# When does vibrational ladder climbing give a desorption rate proportional to $I^m$?

I am modelling hydrogen removal from Si(100) under a low-bias tunnelling current $I$. I treat the Si–H stretch as a harmonic ladder that breaks at level $m$, with upward rate $u$ from the ground level and downward rate $d$ from level one. Where does $R=mu\,(u/d)^{m-1}$ come from, and how small must $u/d$ be? What happens to $R\propto I^m$ at very small and very large currents, and can I read $m$ off a log–log plot?

## Answer

Your formula is the leading term for $u\ll d$. It gives $I^m$ between a lower current set by temperature and an upper current set by damping. In the model below, the log–log slope is smaller than $m$ at every current.

### Premises and dimensional analysis

Levels $n=0,\dots,m-1$ are bound and spaced by $\hbar\omega$. Reaching level $m$ removes the atom irreversibly, so the barrier is $E_b=m\hbar\omega$. Take $m\ge2$ unless stated otherwise. The low-bias premise is that an electron transfers at most one quantum, in a memoryless jump. For coupling linear in the bond displacement, the golden rule gives the rates

$$W_{n\to n+1}=(n+1)u,\qquad W_{n\to n-1}=nd .$$

Define $R=1/\tau$, where $\tau$ is the mean time to reach level $m$ from the ground level. Dimensional analysis gives $R=d\,\Phi(x,m)$ with $x=u/d$, and leaves the function $\Phi$ open.

The substrate at temperature $T$ damps the vibration with energy relaxation rate $\gamma$ and has Bose occupation $n_B=1/[\exp(\hbar\omega/k_BT)-1]$. Assume that the current adds the same rate $fI/e$ in both directions, where $e$ is the elementary charge and $f$ is a probability per electron. Both $f$ and $\gamma$ are taken as independent of $I$ and $T$. Then

$$u=\gamma n_B+fI/e,\qquad d=\gamma(n_B+1)+fI/e .$$

Since $d-u=\gamma$, current and temperature enter $R/\gamma$ through a single dimensionless group:

$$y=\frac u\gamma=\frac{I+I_T}{I_0},\qquad I_0=\frac{e\gamma}{f},\qquad I_T=n_BI_0,\qquad x=\frac{y}{1+y}.$$

### The rate at any drive

Let $t_n$ be the mean time to get from level $n-1$ to level $n$ for the first time. The first jump goes up at rate $nu$ or down at rate $(n-1)d$, and a downward jump costs a further $t_{n-1}+t_n$. Averaging over the two outcomes gives

$$nu\,t_n=1+(n-1)d\,t_{n-1}.$$

Starting from $t_1=1/u$, the solution is $nu\,t_n=1+x^{-1}+\dots+x^{-(n-1)}$. Adding the steps,

$$\tau=\frac1u\sum_{n=1}^m\frac1n\sum_{j=0}^{n-1}x^{-j}=\frac1\gamma\sum_{n=1}^m\frac{x^{-n}-1}{n}.\tag{1}$$

For small $x$, the largest power in $u\tau$ is $x^{-(m-1)}$, with coefficient $1/m$. The next has coefficient $1/m+1/(m-1)$. Inverting,

$$R=mu\left(\frac ud\right)^{m-1}\left[1-\frac{2m-1}{m-1}\,x+O(x^2)\right].\tag{2}$$

The leading term is the detailed-balance weight $x^{m-1}$ of the top bound level times its escape rate $mu$. It requires $u/d\ll(m-1)/(2m-1)$.

To follow the current dependence, put $1/x=1+1/y$ in (1), expand by the binomial theorem and use $\sum_{n=k}^m\binom nk/n=\binom mk/k$:

$$\frac\gamma R=\sum_{k=1}^m\binom mk\frac{1}{k\,y^k}.\tag{3}$$

The two highest values of $k$ give the weak-drive limit, and the two lowest give the strong-drive limit:

$$R=m\gamma\,y^m\left[1-\frac{m^2}{m-1}\,y+O(y^2)\right],\tag{4}$$

$$R=\frac{\gamma y}{m}\left[1-\frac{m-1}{4y}+O(y^{-2})\right].\tag{5}$$

The correction in (4) exceeds that in (2) because $d=\gamma(1+y)$ itself grows with the drive and is raised to the power $m-1$.

### Small and large current

Take a cold substrate, $m^2n_B\ll1$.

**Thermal regime.** For $I\ll I_T/m$, equation (4) gives an Arrhenius law with a correction linear in current:

$$R\simeq m\gamma\exp\left(-\frac{E_b}{k_BT}\right)\left[1+\frac{mI}{I_T}\right].$$

The current overtakes the substrate as the source of upward jumps at $I=I_T$.

**Power-law regime.** Expanding (4) in $I_T/I$ gives

$$R\simeq R_0\left[1+\frac{I_1}{I}-\frac{I}{I_2}\right],\qquad R_0=m\gamma\left(\frac{I}{I_0}\right)^m,\tag{6}$$

$$I_1=mI_T,\qquad I_2=\frac{m-1}{m^2}\,I_0 .$$

The pure power law $R_0$ therefore holds for $I_1\ll I\ll I_2$. It needs both $u\propto I$ and a downward rate dominated by the substrate.

**Linear regime.** Equation (5) gives

$$R\simeq\frac{f}{me}\,(I+I_T-I_3),\qquad I_3=\frac{m-1}{4}\,I_0,$$

for $I\gg I_3$. Here $u/d\to1$, and the yield per electron, $eR/I$, saturates at $f/m$.

The asymptotes $R_0$ and $fI/(me)$ cross at $I_\times=I_0\,m^{-2/(m-1)}$. The crossover extends from $I_2$ to $I_3$, a factor $m^2/4$ in current.

### Small and large temperature

As $T\to0$ at fixed current, the thermal correction in (6) vanishes as $m(I_0/I)\exp(-\hbar\omega/k_BT)$, and the rate becomes independent of temperature.

Heating narrows the power-law window. Its edges $I_1$ and $I_2$ meet when $n_B=(m-1)/m^3$, that is, at

$$T_c=\frac{\hbar\omega}{k_B\ln[1+m^3/(m-1)]}.$$

For $k_BT\gg E_b$, inserting $n_B\simeq k_BT/\hbar\omega-1/2$ in (5) gives a rate linear in temperature:

$$R\simeq\frac\gamma m\left[\frac{k_BT}{\hbar\omega}+\frac{I}{I_0}-\frac{m+1}{4}\right].$$

### Short and tall ladders

For $m=1$, equation (1) gives $R=u$ at any damping.

For large $m$ at fixed $y$, the terms near $n=m$ dominate the last sum in (1). Put $n=m-i$, expand $1/n=1/m+i/m^2+\dots$ and sum the geometric series:

$$R=m\gamma(1-x)\,x^m\left[1-\frac ym+O(m^{-2})\right].$$

Defining $T_{\rm eff}$ by $x=\exp(-\hbar\omega/k_BT_{\rm eff})$ turns $x^m$ into $\exp(-E_b/k_BT_{\rm eff})$. A tall ladder thus desorbs by activation at a temperature set by the drive. The correction grows to order one at $m\sim y$, which matches the boundary of the linear regime (5).

### What the slope measures

Differentiating (3) gives

$$N=\frac{\partial\ln R}{\partial\ln I}=\frac{I}{I+I_T}\,\langle k\rangle,\qquad \langle k\rangle=\frac R\gamma\left[\left(1+\frac1y\right)^m-1\right].\tag{7}$$

Here $\langle k\rangle$ is the mean of $k$ weighted by the positive terms of (3). It lies strictly between 1 and $m$, which proves $N<m$. Inside the power-law window,

$$N\simeq m-\frac{I_1}{I}-\frac{I}{I_2}.$$

The slope peaks at $I_*\simeq\sqrt{I_1I_2}$, where

$$N_{\max}\simeq m\left[1-2\sqrt{\frac{m\,n_B}{m-1}}\right].$$

### Numbers for a model Si–H bond

Take $T$ = 300 K and the following assumed parameters: $\hbar\omega$ = 0.25 eV, $m$ = 12, $\gamma$ = 10⁸ s⁻¹ and $f$ = 0.001. The results belong to this model of H on Si(100). Its barrier is 3 eV, and $n_B$ = 6.31 × 10⁻⁵.

| Scale | Meaning | Current (nA) |
|---|---|---|
| $I_T$ | current and substrate excite equally | 0.00101 |
| $I_1$ | lower edge of the power law | 0.0121 |
| $I_*$ | steepest slope | 0.122 |
| $I_2$ | upper edge of the power law | 1.22 |
| $I_\times$ | asymptotes cross | 10.2 |
| $I_0$ | $fI/e$ equals $\gamma$ | 16.0 |
| $I_3$ | onset of the linear regime | 44.1 |

The window closes at $T_c$ = 573 K. Equations (3) and (7) give:

| $I$ (nA) | $u/d$ | $R$ (s⁻¹) | $R/R_0$ | $N$ |
|---|---|---|---|---|
| 0.001 | 1.26 × 10⁻⁴ | 1.84 × 10⁻³⁸ | 4380 | 5.97 |
| 0.1 | 0.00627 | 4.36 × 10⁻¹⁸ | 1.04 | 11.8 |
| 1 | 0.0588 | 1.92 × 10⁻⁶ | 0.458 | 11.2 |
| 10 | 0.384 | 7200 | 0.00172 | 6.93 |
| 100 | 0.862 | 3.15 × 10⁷ | 7.52 × 10⁻¹² | 1.56 |

The slope peaks at 11.8, but the mean waiting time at $I_*$ is 2.22 × 10¹⁶ s. A rate of 1 s⁻¹ requires 3.48 nA, which lies above $I_2$. At that current the leading term of (2) overestimates the rate by a factor of 1.5, and the pure power law $R_0$ by a factor of 13. The slope there is 9.66, a lower bound on the true $m$ = 12.

The slope $N$ from (7) is plotted against current at $T$ = 300 K, at $T_c$ = 573 K and at one temperature in between, with $m$ = 12 and the same $\hbar\omega$, $\gamma$ and $f$ as above. At 300 K it comes close to $m$ only between the marked edges $I_1$ and $I_2$, and heating lowers the peak and moves it to higher current. All three curves fall towards zero in the thermal regime and merge on their way to $N=1$ in the linear regime.

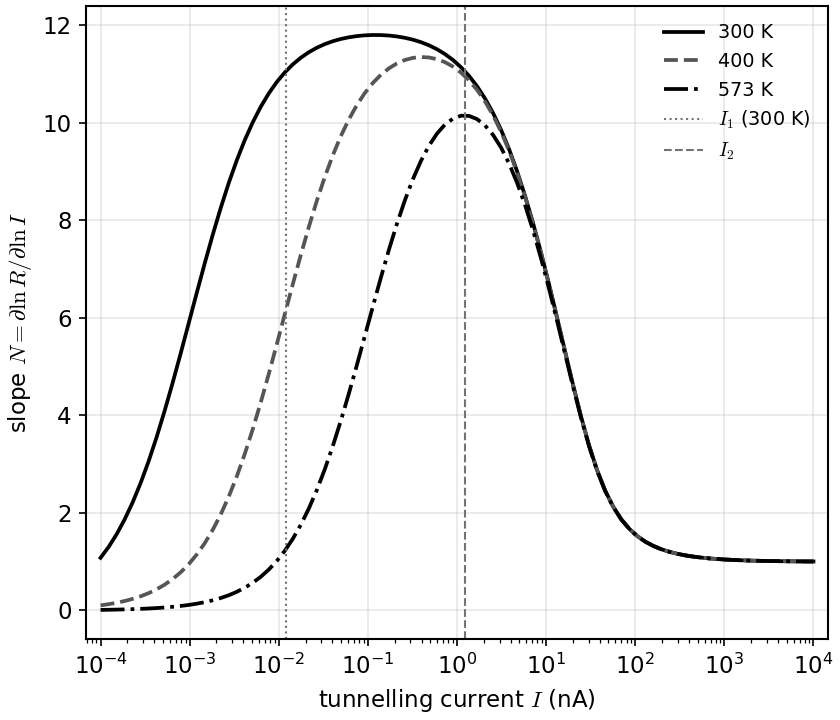

